\section*{Setup: one density, several states}

I fix the electron number $N$ and the operators $\hat T$ (kinetic energy) and $\hat W$ (electron-electron repulsion), both spin-free. A local potential $v$ defines
\begin{equation}
\hat H_v=\hat T+\hat W+\sum_{i=1}^{N}v(\mathbf r_i),
\label{eq:H}
\end{equation}
with ground-state energy $E$. For $v'$ I write $\hat H_{v'}$ and $E'$. States are density operators $\Gamma=\sum_k p_k|\Psi_k\rangle\langle\Psi_k|$ with $p_k>0$, $\sum_k p_k=1$ and orthonormal antisymmetric $\Psi_k$; one term gives a pure state. The density $n$ integrates to $N$, and $\Gamma\to n$ means that $\Gamma$ has density $n$.

I call $\Gamma$ a ground state of $\hat H_v$ if $\mathrm{Tr}\,\Gamma\hat H_v=E$. Since
\begin{equation}
\mathrm{Tr}\,\Gamma\hat H_v-E=\sum_k p_k\left(\langle\Psi_k|\hat H_v|\Psi_k\rangle-E\right)
\label{eq:components}
\end{equation}
has no negative term, this happens exactly when every $\Psi_k$ minimises the energy, that is, when $\hat H_v\Psi_k=E\Psi_k$ for every $k$.

My case is the boron atom without spin-orbit coupling, and I take as a premise that its ground level is a $^2P$ term. Let $\Psi_+$ be the ground state with $M_L=+1$ and a fixed $M_S$. I conjugate its spatial amplitudes in the $S_z$ basis and call the result $\Psi_-$. The Hamiltonian is real, so $\Psi_-$ has the same energy. The operator $\hat L_z$ is imaginary, so $\Psi_-$ has $M_L=-1$. Because $|\Psi_-|^2=|\Psi_+|^2$, both states have one density $n$, and so has every mixture
\begin{equation}
\Gamma_p=p\,|\Psi_+\rangle\langle\Psi_+|+(1-p)\,|\Psi_-\rangle\langle\Psi_-|,\qquad 0\le p\le1 .
\label{eq:mix}
\end{equation}
So $n$ cannot fix the state. I want to show what it does fix.

\textbf{Claim.} Let $\Gamma$ be a ground state of $\hat H_v$ and $\Gamma'$ a ground state of $\hat H_{v'}$, both with density $n$. Then each is a ground state of both Hamiltonians, $v-v'$ is constant, and
\begin{equation}
F[n]=E-\int v\,n\,d^3r=E'-\int v'\,n\,d^3r .
\label{eq:F}
\end{equation}

\section*{Route 1: two inequalities that must close}

I use each state as a trial state for the other Hamiltonian. Nothing yet excludes that one state is a ground state of both Hamiltonians, so I do not write strict signs:
\begin{align}
E&\le\mathrm{Tr}\,\Gamma'\hat H_v=E'+\int(v-v')\,n\,d^3r,
\label{eq:ineq1}\\
E'&\le\mathrm{Tr}\,\Gamma\hat H_{v'}=E-\int(v-v')\,n\,d^3r .
\label{eq:ineq2}
\end{align}
The integrals cancel in the sum, which reads $E+E'\le E+E'$. If either inequality were strict, the sum would be strict too, which is impossible. Both are therefore equalities.

Equality in (\ref{eq:ineq1}) says that $\Gamma'$ is a ground state of $\hat H_v$. Equality in (\ref{eq:ineq2}) says that $\Gamma$ is a ground state of $\hat H_{v'}$. Rearranging either one gives (\ref{eq:F}).

Now I pick one component $\Psi$ of $\Gamma$. By (\ref{eq:components}) it obeys both Schr\"odinger equations, with eigenvalues $E$ and $E'$. With $u=v-v'$, subtraction leaves
\begin{equation}
\left[\sum_{i=1}^{N}u(\mathbf r_i)-(E-E')\right]\Psi=0 .
\label{eq:subtract}
\end{equation}
Suppose that $\Psi$, with all its spin components taken together, vanishes at most on a set of measure zero in configuration space. Then the bracket is zero almost everywhere. I hold $\mathbf r_2,\dots,\mathbf r_N$ at almost any fixed values and vary $\mathbf r_1$: $u(\mathbf r_1)$ cannot change. Hence $u$ is a constant, and the bracket gives its value,
\begin{equation}
v-v'=\frac{E-E'}{N}.
\label{eq:const}
\end{equation}

\section*{Route 2: constrained search and force balance}

I start from an object that contains no potential:
\begin{equation}
F[n]=\min_{\Gamma\to n}\mathrm{Tr}\,\Gamma(\hat T+\hat W),
\label{eq:search}
\end{equation}
and I let $\mathcal M[n]$ be the set of its minimisers. For every $\tilde\Gamma\to n$,
\begin{equation}
\mathrm{Tr}\,\tilde\Gamma(\hat T+\hat W)=\mathrm{Tr}\,\tilde\Gamma\hat H_v-\int v\,n\,d^3r\ \ge\ E-\int v\,n\,d^3r,
\label{eq:bound}
\end{equation}
with equality exactly when $\tilde\Gamma$ is a ground state of $\hat H_v$. By hypothesis such a state with density $n$ exists. So the minimum is attained, its value is $E-\int vn\,d^3r$, and $\mathcal M[n]$ is the set of all ground states of $\hat H_v$ with density $n$.

The same argument with $v'$ identifies the same $\mathcal M[n]$ with the ground states of $\hat H_{v'}$ that have density $n$. This proves (\ref{eq:F}) and the sharing of ground states together.

To recover the potential I use a force balance. Let $\Omega$ be a connected open region, of full measure in space, on which $v$ and $v'$ are continuously differentiable. Let $\mathbf a(\mathbf r)$ be a smooth real vector field with compact support in $\Omega$, and define the symmetric operator
\begin{equation}
\hat K=\frac12\sum_{i=1}^{N}\left[\mathbf a(\mathbf r_i)\cdot\hat{\mathbf p}_i+\hat{\mathbf p}_i\cdot\mathbf a(\mathbf r_i)\right].
\label{eq:K}
\end{equation}
For a component $\Psi_k$ of some $\Gamma\in\mathcal M[n]$, the eigenvalue equation gives
\begin{equation}
\langle\hat H_v\Psi_k|\hat K\Psi_k\rangle-\langle\hat K\Psi_k|\hat H_v\Psi_k\rangle=0 .
\label{eq:hyper}
\end{equation}
With $\hat{\mathbf p}=-i\hbar\nabla$ and $\hat V=\sum_i v(\mathbf r_i)$, the potential part is, after one integration by parts,
\begin{align}
\langle\hat V\Psi_k|\hat K\Psi_k\rangle-\langle\hat K\Psi_k|\hat V\Psi_k\rangle
&=-i\hbar\int\hat V\sum_i\nabla_i\cdot\left(\mathbf a(\mathbf r_i)|\Psi_k|^2\right)\nonumber\\
&=i\hbar\int n_k\,\mathbf a\cdot\nabla v\,d^3r,
\label{eq:parts}
\end{align}
where the integral in the first line includes the spin sum and $n_k$ is the density of $\Psi_k$. I weight with $p_k$, sum, and divide by $i\hbar$:
\begin{equation}
I_{\mathbf a}[\Gamma]+\int n\,\mathbf a\cdot\nabla v\,d^3r=0,
\label{eq:balance}
\end{equation}
\begin{equation}
I_{\mathbf a}[\Gamma]=\frac{1}{i\hbar}\sum_kp_k\left[\langle(\hat T+\hat W)\Psi_k|\hat K\Psi_k\rangle-\langle\hat K\Psi_k|(\hat T+\hat W)\Psi_k\rangle\right].
\label{eq:internal}
\end{equation}
The term $I_{\mathbf a}[\Gamma]$ contains no external potential. The same $\Gamma$ is a ground state of $\hat H_{v'}$, so (\ref{eq:balance}) also holds with $v'$. The difference is
\begin{equation}
\int n\,\mathbf a\cdot\nabla(v-v')\,d^3r=0\qquad\text{for every }\mathbf a .
\label{eq:zero}
\end{equation}
Hence $n\nabla(v-v')=0$ almost everywhere in $\Omega$. If $n>0$ almost everywhere there, the continuous gradient vanishes throughout $\Omega$, and $v-v'$ is a constant because $\Omega$ is connected. Inserting a constant into (\ref{eq:F}) returns (\ref{eq:const}).

\section*{Back to boron, and a solvable check}

All the mixtures (\ref{eq:mix}) give one value of $F[n]$, while
\begin{equation}
\mathrm{Tr}\,\Gamma_p\hat L_z=(2p-1)\hbar
\end{equation}
runs from $-\hbar$ to $\hbar$. The density fixes $F[n]$ and, up to a constant, the potential; it does not fix the orbital angular momentum.

To check factors I take a model with the same kind of term: three non-interacting electrons ($\hat W=0$) in $v=\frac12m\omega^2r^2$. I measure length in $\sqrt{\hbar/m\omega}$ and energy in $\hbar\omega$. Two electrons fill the lowest orbital and the third occupies
\begin{equation}
\varphi_\pm=\pi^{-3/4}(x\pm iy)\,e^{-r^2/2},
\end{equation}
which makes a $^2P$ ground level. Both signs give
\begin{equation}
n=\pi^{-3/2}\left(2+x^2+y^2\right)e^{-r^2},\quad E=\frac{11}{2},\quad \int v\,n\,d^3r=\frac{11}{4},\quad F[n]=\frac{11}{4}.
\end{equation}
The coherent superposition $(\varphi_++\varphi_-)/\sqrt2$ replaces $x^2+y^2$ by $2x^2$. It is a ground state of the same $v$ with another density, so $v$ does not fix $n$.

For $v'=\kappa v$ with $\kappa>0$ the ground-state energy is $E'=\frac{11}{2}\sqrt\kappa$. The gap in (\ref{eq:ineq2}) is
\begin{equation}
E+\int(v'-v)\,n\,d^3r-E'=\frac{11}{4}\left(1-\sqrt\kappa\right)^2 .
\label{eq:gap}
\end{equation}
At $\kappa=2$ the trial energy is $8.25\,\hbar\omega$, the ground-state energy is $7.78\,\hbar\omega$, and the gap is $0.472\,\hbar\omega$. It closes at $\kappa=1$ alone, so no other trap in this family has $n$ as a ground-state density.

Inequality (\ref{eq:ineq2}), the step of route 1 that uses $\Gamma$ as a trial state for $\hat H_{v'}$, is plotted here for the three-electron model as a function of $\kappa$, with $\omega$ and the density $n$ held fixed. The trial energy is a straight line in $\kappa$ that touches the curve of $E'$ at $\kappa=1$ and lies above it on both sides.

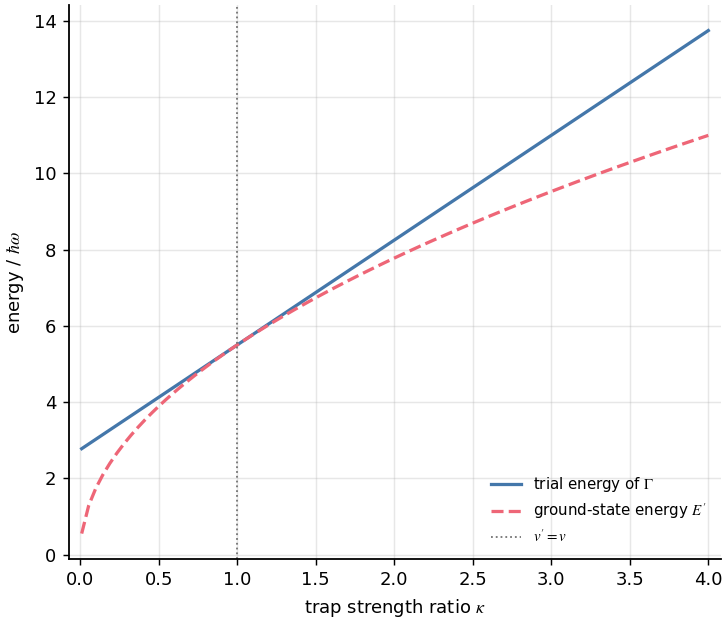

\section*{What each route assumes}

\textbf{Both routes.} $N$, $\hat T$ and $\hat W$ are the same for both potentials; ground states with density $n$ exist for $v$ and for $v'$; the energies and the integrals $\int vn\,d^3r$ and $\int v'n\,d^3r$ are finite. Neither route assumes a non-degenerate level.

\textbf{Route 1.} The constancy of $v-v'$ rests on a shared ground state $\Psi$ that is non-zero almost everywhere in configuration space, the property supplied by a unique-continuation theorem for the chosen class of potentials. No derivative of $v$ or $v'$ is needed.

\textbf{Route 2.} The constancy rests on $n>0$ almost everywhere in $\Omega$, on the connectedness of $\Omega$, and on continuous gradients of both potentials there. I also assume that $\hat T\Psi_k$, $\hat W\Psi_k$ and both potential terms acting on $\Psi_k$ are separately square-integrable, so that (\ref{eq:hyper}) may be split. The positivity condition is implied by that of route 1: if $n$ vanished on a set of positive volume, $\Psi$ would vanish whenever $\mathbf r_1$ lay in it. The price is the differentiability of the potentials.